\section*{Two-thirds power law with a rolling threshold for soft pads}

\subsection*{Statement}

Let $P$ be the down pressure (load per wafer area), $V$ the sliding speed and $RR$ the thickness of oxide removed per time. Then
\begin{equation}
RR=\begin{cases}K(V)\left(P^{2/3}-P_t^{2/3}\right), & P>P_t,\\ 0, & P\le P_t,\end{cases}
\label{eq:law}
\end{equation}
under these premises:
\begin{enumerate}
\item The pad touches the oxide through a fixed number $n$ of asperities per wafer area. They have equal height and tip radius $R$, share the load equally, and deform as independent, frictionless Hertzian contacts with reduced modulus $E^*$.
\item The abrasives in these contacts have a fixed number $\sigma$ per contact area.
\item A contact area $\varphi_t$ per wafer area, independent of $P$ and $V$, is needed to stop the abrasives from rolling. Only the abrasives on the area beyond $\varphi_t$ count as active.
\item Each active abrasive removes the volume $w(V)$ per time, whatever load it carries.
\end{enumerate}
The threshold $P_t$ is the pressure at which the contact area per wafer area, $\varphi(P)$, equals $\varphi_t$. The prefactor is
\begin{equation}
K(V)=\pi\,\sigma\,w(V)\,nR^2B^{2/3},\qquad B=\frac{3}{4E^*nR^2}.
\label{eq:K}
\end{equation}

\subsection*{Wrong attempt}

\textbf{This derivation is wrong, and so is its result.} It starts from the Hertzian area $\varphi\propto P^{2/3}$ and the active number $\sigma(\varphi-\varphi_t)$ per wafer area. If the abrasives in the contacts share the whole load equally, each carries
\begin{equation}
q=\frac{P}{\sigma\varphi}\propto P^{1/3}.
\label{eq:q}
\end{equation}
A more heavily loaded abrasive is then taken to remove more, in proportion to its load. With $w$ as its removal rate at a reference pressure $P_0$,
\begin{equation}
w\;\longrightarrow\; w\,\frac{q(P)}{q(P_0)}=w\left(\frac{P}{P_0}\right)^{1/3}\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Multiplication by the active number gives
\begin{equation}
RR_{\text{wrong}}=K\left(\frac{P}{P_0}\right)^{1/3}\left(P^{2/3}-P_t^{2/3}\right)
=\frac{K}{P_0^{1/3}}\left(P-P_t^{2/3}P^{1/3}\right)\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
Far above the threshold this rate grows as $P^1$ instead of $P^{2/3}$.

\subsection*{Symptom}

Divide the rate by the number of active abrasives. Premise 4 requires the quotient to be $w(V)$ at every pressure above $P_t$. Equation \eqref{eq:wrong} gives instead
\begin{equation}
\frac{RR_{\text{wrong}}}{\sigma(\varphi-\varphi_t)}=w\left(\frac{P}{P_0}\right)^{1/3}.
\end{equation}
Between 10 and 40 kPa this quotient rises by a factor of 1.59, although it should stay constant. The threshold does not reveal the slip, because both rates vanish at $P_t$.

\subsection*{Faulty line}

The fault is the replacement \eqref{eq:slip}. Equation \eqref{eq:q} may stand: under equal sharing, the load per abrasive does grow as $P^{1/3}$. But premise 4 makes removal per abrasive independent of that load. Pressure may therefore enter the rate through the number of active abrasives alone.

\subsection*{Mended derivation}

\textbf{Contact area.} In a Hertzian contact of radius $a$, the pressure at distance $r$ from the centre is
\begin{equation}
p(r)=\frac{2E^*}{\pi R}\sqrt{a^2-r^2}.
\end{equation}
Integration over the contact gives the load on one asperity, which premise 1 sets equal to $P/n$:
\begin{equation}
\frac{P}{n}=\int_0^a p(r)\,2\pi r\,dr=\frac{4E^*a^3}{3R}.
\label{eq:load}
\end{equation}
Hence $a^3=3PR/(4E^*n)=BPR^3$, and the contact area per wafer area is
\begin{equation}
\varphi(P)=n\pi a^2=\pi nR^2(BP)^{2/3}.
\label{eq:phi}
\end{equation}
The number $n$ is fixed, so the exponent $2/3$ of a single contact carries over to the whole pad.

\textbf{Active abrasives.} Since $\varphi$ increases with $P$, the condition $\varphi(P_t)=\varphi_t$ fixes one threshold pressure. Above it, the active number per wafer area is
\begin{equation}
N=\sigma\left[\varphi(P)-\varphi(P_t)\right].
\end{equation}
At or below $P_t$ it is zero.

\textbf{Removal.} Each active abrasive contributes $w(V)$, so
\begin{equation}
RR=w(V)N=\pi\sigma w(V)nR^2\left[(BP)^{2/3}-(BP_t)^{2/3}\right].
\end{equation}
Taking $B^{2/3}$ out of the bracket yields \eqref{eq:law} with the prefactor \eqref{eq:K}. $\blacksquare$

\subsection*{Reading the exponent from rates}

The threshold raises the local slope on logarithmic axes. Differentiating \eqref{eq:law} at fixed $V$ gives
\begin{equation}
m=\frac{d\ln RR}{d\ln P}=\frac{2/3}{1-(P_t/P)^{2/3}},\qquad P>P_t.
\label{eq:m}
\end{equation}
This slope exceeds $2/3$ at every finite $P>P_t$ when $P_t>0$, and tends to $2/3$ as $P/P_t\to\infty$. It equals 1 at $P=3^{3/2}P_t$. A local slope of 1 is therefore no proof that removal per abrasive grows with load. The wrong rate has the slope $m+1/3$.

A test free of both $K$ and $P_t$ uses three pressures above the threshold, each twice the one before. For the correct law,
\begin{equation}
\frac{RR(4P)-RR(2P)}{RR(2P)-RR(P)}=\frac{4^{2/3}-2^{2/3}}{2^{2/3}-1}=2^{2/3}.
\label{eq:steps}
\end{equation}

\subsection*{Size of the error from 10 to 40 kPa}

Consider a model oxide film on a model soft poromeric pad at fixed speed. The assumed pad parameters are $E^*=$ 10 MPa, $R=$ 20 $\mu$m and $n=$ 500 mm$^{-2}$. The assumed abrasive parameters are $\sigma=$ 10 $\mu$m$^{-2}$ and $w=$ 0.005 $\mu$m$^3$/s, and the assumed threshold is $P_t=$ 4 kPa. The wrong rate is matched to the correct one at $P_0=$ 10 kPa.

\begin{center}
\begin{tabular}{ccccc}
\hline
$P$ (kPa) & $\varphi$ (\%) & $RR$ (nm/min) & $RR_{\text{wrong}}$ (nm/min) & Excess (\%)\\
\hline
10 & 1.52 & 20.8 & 20.8 & 0\\
20 & 2.41 & 47.5 & 59.9 & 26.0\\
40 & 3.82 & 89.9 & 143 & 58.7\\
\hline
\end{tabular}
\end{center}

At 40 kPa the slip adds 52.8 nm/min to the model's removal rate. The relative excess is
\begin{equation}
\frac{RR_{\text{wrong}}}{RR}-1=\left(\frac{P}{P_0}\right)^{1/3}-1,
\end{equation}
so it depends on the two pressures alone and not on the assumed parameters. If the rates are matched at 40 kPa instead, the wrong law falls short by 37.0\% at 10 kPa.

The wrong rate runs below the correct one at pressures under $P_0=$ 10 kPa, crosses it there and pulls ever further ahead above. Both rates are plotted against the down pressure from just above the threshold $P_t=$ 4 kPa, with the pad and abrasive parameters of the table held fixed.

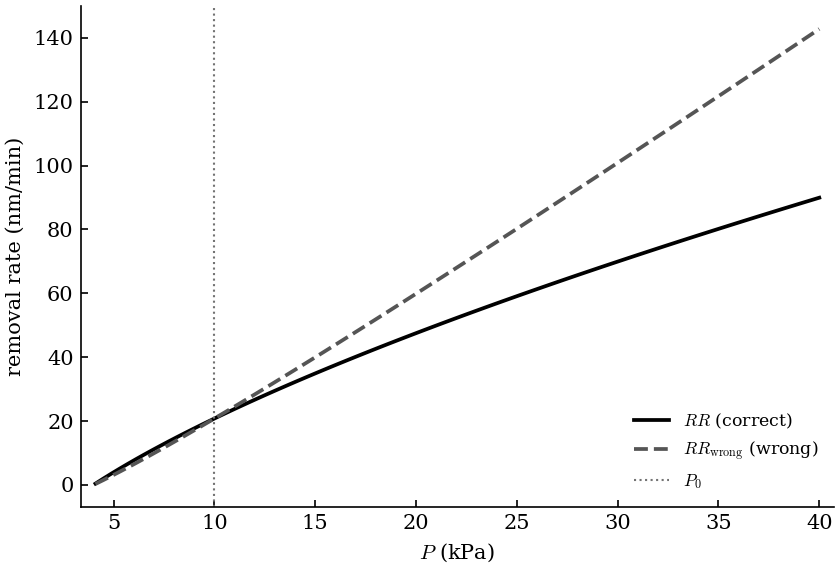

The slope of the correct law passes through 1 at 20.8 kPa, inside the pressure window of this model. The step ratio \eqref{eq:steps} separates the two laws there: it is 1.59 for the correct rates in the table and 2.12 for the wrong ones.